Correlated reading errors in a two-mark wafer alignment

Let N marks be read with independent errors of standard deviation σ per axis and fitted to translation, rotation and isotropic scaling. At distance r from the centroid of the marks, the fitted overlay has the per-axis variance

V₀(r) = σ²(1/N + r²/S), with S = Σ rⱼ²,  (1)

where rⱼ is the distance of mark j from the centroid. The assumption I want to drop is independence between marks.

Where independence enters

I write positions as z = x + iy, with * for the complex conjugate, and take the mark positions zⱼ as known and centred, Σ zⱼ = 0. I take the true displacement between the two wafers to be t + bz. Here t is the translation, and 1 + b = M exp(iθ) holds the magnification M and the rotation θ. The readings are mⱼ = t + bzⱼ + eⱼ, with errors eⱼ of zero mean.

Centring decouples the unweighted least-squares equations, giving Σ mⱼ/N for t and Σ zⱼ*mⱼ/S for b. The fitted displacement minus the true one is then

δ(z) = Σ wⱼeⱼ, with wⱼ = 1/N + z zⱼ*/S.  (2)

Centring also gives Σ wⱼ = 1 and Σ |wⱼ|² = 1/N + r²/S. So far I have not used independence.

I keep the variance σ² on each axis and keep all x errors uncorrelated with all y errors. I now let marks j and k have a correlation coefficient ρⱼₖ, the same on both axes, with ρⱼⱼ = 1. With ⟨ ⟩ for the expectation, this means ⟨eⱼeₖ*⟩ = 2σ²ρⱼₖ and ⟨eⱼeₖ⟩ = 0. Hence ⟨δ²⟩ = 0, so the two components of δ are uncorrelated and each has the variance

V = ⟨|δ|²⟩/2 = σ² Σⱼ Σₖ ρⱼₖ wⱼwₖ*.  (3)

The terms with j = k add up to (1). Independence enters at this step, by removing the terms with j ≠ k.

The correction

Restoring those terms gives V = V₀ + ΔV, with

ΔV = 2σ² Σ ρⱼₖ Re(wⱼwₖ*), summed over pairs j < k.  (4)

Since (3) is linear in the correlations, this first correction to the variance has no higher orders behind it.

If all pairs share one coefficient ρ, I can use 2 Σ Re(wⱼwₖ*) = |Σ wⱼ|² − Σ |wⱼ|², with the left sum again over pairs. This gives

ΔV = ρ(σ² − V₀), or V = (1 − ρ)V₀ + ρσ².  (5)

At fixed σ, a positive correlation therefore pulls the variance towards σ² from either side.

Two marks

I place the marks at z = ±a, with a = 140 mm, about the centre of a wafer of diameter 300 mm and radius R = 150 mm. There is one pair, so (5) applies, with −1 ≤ ρ ≤ 1. Now S = 2a² and w± = (1 ± z/a)/2, so

V₀ = σ²(1 + r²/a²)/2,

V = σ²[(1 + ρ) + (1 − ρ)r²/a²]/2,  (6)

ΔV/V₀ = ρ(a² − r²)/(a² + r²).  (7)

The first term of (6) comes from the translation, which is fitted to the mean of the two readings. The second comes from rotation and scaling, which are fitted to their difference. Positive correlation adds noise to the mean and takes it from the difference, and the two changes cancel on the whole circle r = a.

I cannot reduce this variance by reweighting the fit. Four measured coordinates fix the four parameters, so any positive-definite weighting returns the same solution. The residuals vanish and carry no information on ρ.

Size of the correction

For a model I assume σ = 20 nm and ρ = 0.3. This describes, on each axis, an offset of variance ρσ² shared by both readings and drawn afresh for each pair, plus an independent error of variance (1 − ρ)σ² in each reading. The model's standard deviations, going from √V₀ to √V, are:

Centre: from 14.1 to 16.1 nm, the variance rising by 30%.

At r = a/2: from 15.8 to 17.2 nm, the variance rising by 18%.

At r = a: 20 nm in both cases.

Edge: from 20.7 to 20.5 nm, the variance falling by 2.1%.

Averaging over the wafer area replaces r² by R²/2 in (6). The mean variance rises by 8.1%, and its square root goes from 17.7 to 18.4 nm.

The coefficient of r² in (6) is non-negative, so no point on the wafer has a larger variance than the edge. There (7) bounds |ΔV|/V₀ by (R² − a²)/(R² + a²) = 6.9% for every admissible ρ. With the marks this close to the rim, (1) gives the largest variance on the wafer to within that fraction, while at the centre the relative correction is ρ itself.

These comparisons hold the total single-reading variance σ² fixed. Suppose I instead estimate the noise as half the per-axis variance of m₊ − m₋, over repeated pairs of readings at fixed true displacement. The shared offset cancels, and I obtain (1 − ρ)σ². Putting this into (1) yields (1 − ρ)V₀, which by (5) falls short of V by ρσ² at every radius. In the model I would then predict 11.8 nm at the centre and 17.3 nm at the edge, where the standard deviations are 16.1 and 20.5 nm.

Compared with the independent-error prediction √V₀, the correlated result √V is larger inside the circle r = a and slightly smaller outside it, the two curves crossing at the value σ. I plot both from the centre to the edge for σ = 20 nm, ρ = 0.3 and a = 140 mm, together with the prediction √((1 − ρ)V₀) that uses the noise estimated from differences. This third curve lies below √V at every radius, with the widest gap at the centre.

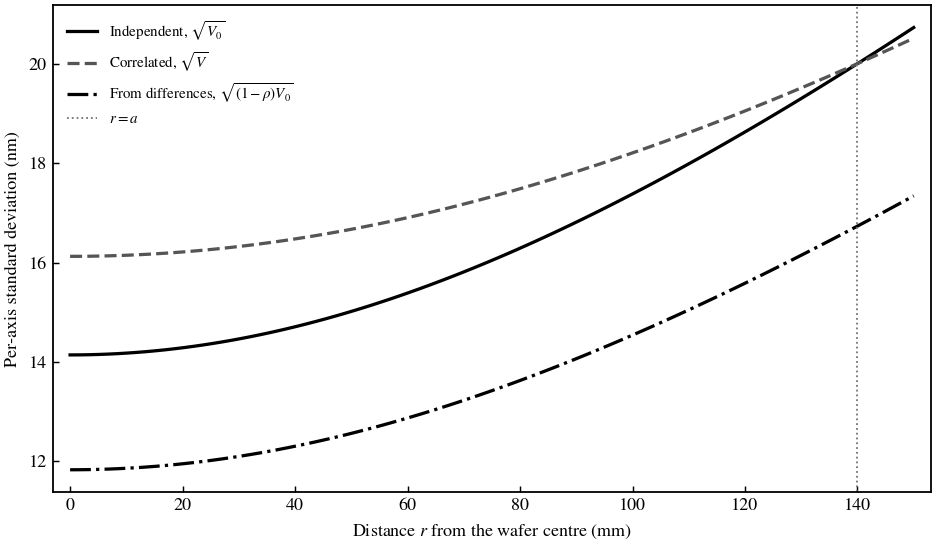

